\section*{Number-projected BCS as an antisymmetrised geminal power: solution}

\subsection*{Premises and conventions}

There are $\Omega$ pair levels $p=1,\dots,\Omega$. Each consists of two orthonormal spin-orbitals $\varphi_p$ and $\varphi_{\bar p}$, with fermion creation operators $a_p^\dagger$ and $a_{\bar p}^\dagger$. Define
\begin{equation}
P_p^\dagger=a_p^\dagger a_{\bar p}^\dagger,\qquad
\hat N=\sum_p(\hat n_p+\hat n_{\bar p}),\qquad \hat M=\tfrac12\hat N .
\end{equation}
The BCS state is
\begin{equation}
|\mathrm{BCS}\rangle=\prod_p\left(u_p+v_pP_p^\dagger\right)|0\rangle,\qquad u_p^2+v_p^2=1,
\end{equation}
with real $u_p>0$ and real $v_p\neq0$. Set $\eta_p=v_p/u_p$, and let $n$ be an integer with $1\le n<\Omega$. The task is to project this state onto $n$ pairs, find its norm, and compare the energies before and after projection for a degenerate shell.

\subsection*{(a) Pair algebra}

Pair operators of different levels commute, because each is a product of two fermion operators. Within one level $(P_p^\dagger)^2=0$, because $(a_p^\dagger)^2=0$. Furthermore,
\begin{equation}
P_pP_p^\dagger=(1-\hat n_p)(1-\hat n_{\bar p}),\qquad P_p^\dagger P_p=\hat n_p\hat n_{\bar p}.
\end{equation}
Subtraction gives
\begin{equation}
[P_p,P_q^\dagger]=\delta_{pq}\left(1-\hat n_p-\hat n_{\bar p}\right).
\label{eq:comm}
\end{equation}

\subsection*{(b) Gauge-angle projection}

The BCS state contains components with integer pair numbers $m$. On these the operator
\begin{equation}
\mathcal P_n=\frac1{2\pi}\int_0^{2\pi}d\phi\;e^{i\phi(\hat M-n)}
\end{equation}
has the value $\delta_{mn}$, so it projects onto $n$ pairs. Since $P_p^\dagger$ raises $\hat M$ by one,
\begin{equation}
e^{i\phi\hat M}P_p^\dagger e^{-i\phi\hat M}=e^{i\phi}P_p^\dagger,\qquad e^{i\phi\hat M}|0\rangle=|0\rangle .
\end{equation}
Taking the factors $u_p$ out of the product therefore gives
\begin{equation}
\mathcal P_n|\mathrm{BCS}\rangle=\Big(\prod_pu_p\Big)\frac1{2\pi}\int_0^{2\pi}d\phi\;e^{-in\phi}\prod_p\left(1+e^{i\phi}\eta_pP_p^\dagger\right)|0\rangle .
\end{equation}
Because $(P_p^\dagger)^2=0$, each factor equals $\exp(e^{i\phi}\eta_pP_p^\dagger)$. The exponents commute, so the product is
\begin{equation}
\exp\left(e^{i\phi}\Gamma^\dagger\right)=\sum_{m=0}^{\Omega}\frac{e^{im\phi}}{m!}(\Gamma^\dagger)^m,\qquad
\Gamma^\dagger=\sum_p\eta_pP_p^\dagger .
\end{equation}
The series ends at $\Omega$, since no more than $\Omega$ pairs fit into the levels. The angular integral selects $m=n$:
\begin{equation}
\boxed{\;\mathcal P_n|\mathrm{BCS}\rangle=\frac{\prod_pu_p}{n!}\Big(\sum_p\eta_pP_p^\dagger\Big)^n|0\rangle\;}
\label{eq:agp}
\end{equation}

To identify the geminal, let $\mathcal A=\frac1{(2n)!}\sum_\pi\mathrm{sgn}(\pi)\,\pi$ be the antisymmetriser for $2n$ electrons. A string of $2n$ creation operators acting on $|0\rangle$ represents $\sqrt{(2n)!}\,\mathcal A$ applied to the orbital product in the same order. Under $\mathcal A$, each two-electron factor may be replaced by its antisymmetric part. Hence
\begin{equation}
(\Gamma^\dagger)^n|0\rangle\;\leftrightarrow\;\sqrt{(2n)!}\;\mathcal A\prod_{k=1}^{n}g(2k-1,2k),
\end{equation}
\begin{equation}
g(i,j)=\tfrac12\sum_p\eta_p\left[\varphi_p(i)\varphi_{\bar p}(j)-\varphi_{\bar p}(i)\varphi_p(j)\right].
\end{equation}
All $n$ pairs occupy the same two-electron function $g$, so the projected state is an antisymmetrised geminal power.

\subsection*{(c) Norm}

In the expansion of $(\Gamma^\dagger)^n$, terms with a repeated level vanish. Each set of $n$ distinct levels occurs in $n!$ orders:
\begin{equation}
(\Gamma^\dagger)^n|0\rangle=n!\sum_{p_1<\dots<p_n}\eta_{p_1}\cdots\eta_{p_n}P_{p_1}^\dagger\cdots P_{p_n}^\dagger|0\rangle .
\end{equation}
The determinants on the right are orthonormal. With the elementary symmetric polynomial
\begin{equation}
e_n(\eta^2)=\sum_{p_1<\dots<p_n}\eta_{p_1}^2\cdots\eta_{p_n}^2,
\end{equation}
the squared norm and the weight of the $n$-pair component in the BCS state are
\begin{equation}
\langle0|\Gamma^n(\Gamma^\dagger)^n|0\rangle=(n!)^2e_n(\eta^2),\qquad
w_n=\Big(\prod_pu_p^2\Big)e_n(\eta^2).
\label{eq:norm}
\end{equation}

\subsection*{(d) Degenerate shell: energy after projection}

Measure energies from the common one-electron level and take the pairing Hamiltonian
\begin{equation}
H=-G\sum_{p,q}P_p^\dagger P_q=-G\,S_+S_-,\qquad S_+=\sum_pP_p^\dagger,\quad S_-=S_+^\dagger,\quad G>0,
\end{equation}
in which the terms $p=q$ are included. For equal amplitudes, \eqref{eq:agp} is proportional to $S_+^n|0\rangle$. Summing \eqref{eq:comm} over levels gives $[S_-,S_+]=\Omega-\hat N$. Moving $S_-$ to the right, where $S_-|0\rangle=0$, gives
\begin{align}
S_-S_+^n|0\rangle&=\sum_{k=0}^{n-1}S_+^{n-1-k}(\Omega-\hat N)S_+^k|0\rangle\nonumber\\
&=\sum_{k=0}^{n-1}(\Omega-2k)\,S_+^{n-1}|0\rangle=n(\Omega-n+1)\,S_+^{n-1}|0\rangle .
\end{align}
Multiplication by $-GS_+$ shows that the projected state is an eigenstate with energy
\begin{equation}
\boxed{\;E_n=-G\,n(\Omega-n+1)\;}
\label{eq:exact}
\end{equation}

It remains to show that this is the lowest energy for $2n$ electrons. With $S_0=(\hat N-\Omega)/2$, one has $[S_+,S_-]=2S_0$ and $[S_0,S_\pm]=\pm S_\pm$. This is the angular-momentum algebra, so
\begin{equation}
S_+S_-=\mathbf S^2-S_0^2+S_0 .
\end{equation}
The empty and doubly occupied states of a level form a quasi-spin $\tfrac12$; each singly occupied state has quasi-spin $0$. The total quasi-spin $s$ therefore satisfies $s\le\Omega/2$, including states with broken pairs. At fixed $S_0=n-\Omega/2$,
\begin{equation}
S_+S_-\le\frac\Omega2\Big(\frac\Omega2+1\Big)-\Big(n-\frac\Omega2\Big)^2+n-\frac\Omega2=n(\Omega-n+1).
\end{equation}
Since $G>0$, \eqref{eq:exact} is the exact ground-state energy of $H$ for $2n$ electrons.

\subsection*{(e) Degenerate shell: energy before projection}

The BCS state factorises over levels, and $\langle P_p^\dagger\rangle=\langle P_p\rangle=u_pv_p$. For $p=q$, $\langle P_p^\dagger P_p\rangle=v_p^2=u_p^2v_p^2+v_p^4$. Therefore
\begin{equation}
\langle H\rangle=-G\left[\Big(\sum_pu_pv_p\Big)^2+\sum_pv_p^4\right].
\end{equation}
Take equal amplitudes with $v>0$ and fix the mean pair number, $\Omega v^2=n$. Then $v^2=n/\Omega$, $u^2=1-n/\Omega$, and
\begin{equation}
\boxed{\;E_{\mathrm{BCS}}=-G\left[\Omega^2u^2v^2+\Omega v^4\right]=-G\,n\Big(\Omega-n+\frac n\Omega\Big)\;}
\end{equation}
Subtracting \eqref{eq:exact} gives
\begin{equation}
E_{\mathrm{BCS}}-E_n=G\,n\Big(1-\frac n\Omega\Big)>0 .
\label{eq:gap}
\end{equation}

This difference follows from the spread in pair number. For equal amplitudes \eqref{eq:norm} becomes the binomial distribution
\begin{equation}
w_m=\binom\Omega m\Big(\frac n\Omega\Big)^m\Big(1-\frac n\Omega\Big)^{\Omega-m},
\end{equation}
with mean $n$ and variance $\sigma^2=n(1-n/\Omega)$. Since $H$ conserves particle number and each component is an eigenstate with $E_m=G[m^2-(\Omega+1)m]$,
\begin{equation}
E_{\mathrm{BCS}}=\sum_{m=0}^{\Omega}w_mE_m=G\left[n^2+\sigma^2-(\Omega+1)n\right]=E_n+G\sigma^2 .
\end{equation}
This reproduces \eqref{eq:gap}: the energy gained by projection is $G$ times the pair-number variance.

\subsection*{(f) Numerical illustration: model shell of a tin nanocluster}

Model one partly filled shell of a tin nanocluster by spatial orbitals of assumed angular momentum $\ell=5$, so that $\Omega=2\ell+1=11$. The two members of a pair level are the spin-up and spin-down states of one real spatial orbital. The assumed coupling is $G=2$ meV, and the shell holds $n=4$ pairs.

The equal-amplitude BCS state has
\begin{equation}
v^2=\frac n\Omega=0.364,\qquad \eta^2=\frac{n}{\Omega-n}=0.571,\qquad w_n=0.244.
\end{equation}
The energies are
\begin{align}
E_{\mathrm{BCS}}&=-58.9\ \mathrm{meV},\\
E_n&=-64\ \mathrm{meV},\\
E_{\mathrm{BCS}}-E_n&=5.09\ \mathrm{meV}.
\end{align}
Projection thus lowers the energy of this model shell by $7.95$ per cent of $|E_n|$ and reaches the ground-state energy of its pairing Hamiltonian.

The plot below shows both energies against the pair number $n$ for $\Omega=11$ and $G=2$ meV; the BCS curve is continuous because $n$ is there only a mean, while the projected energies exist at integer $n$. The projected energies lie below the curve throughout, and the gap $G\sigma^2$ is widest around half filling and narrows towards both ends.

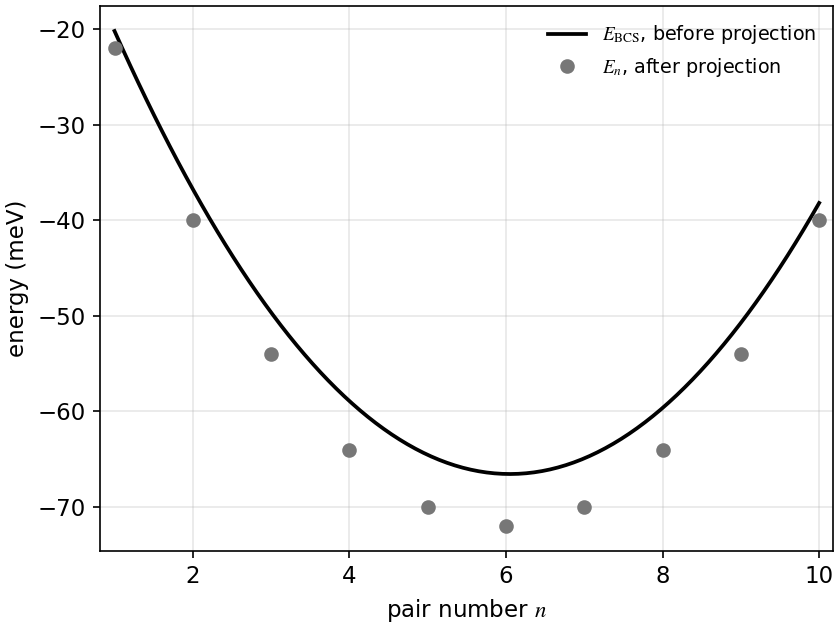

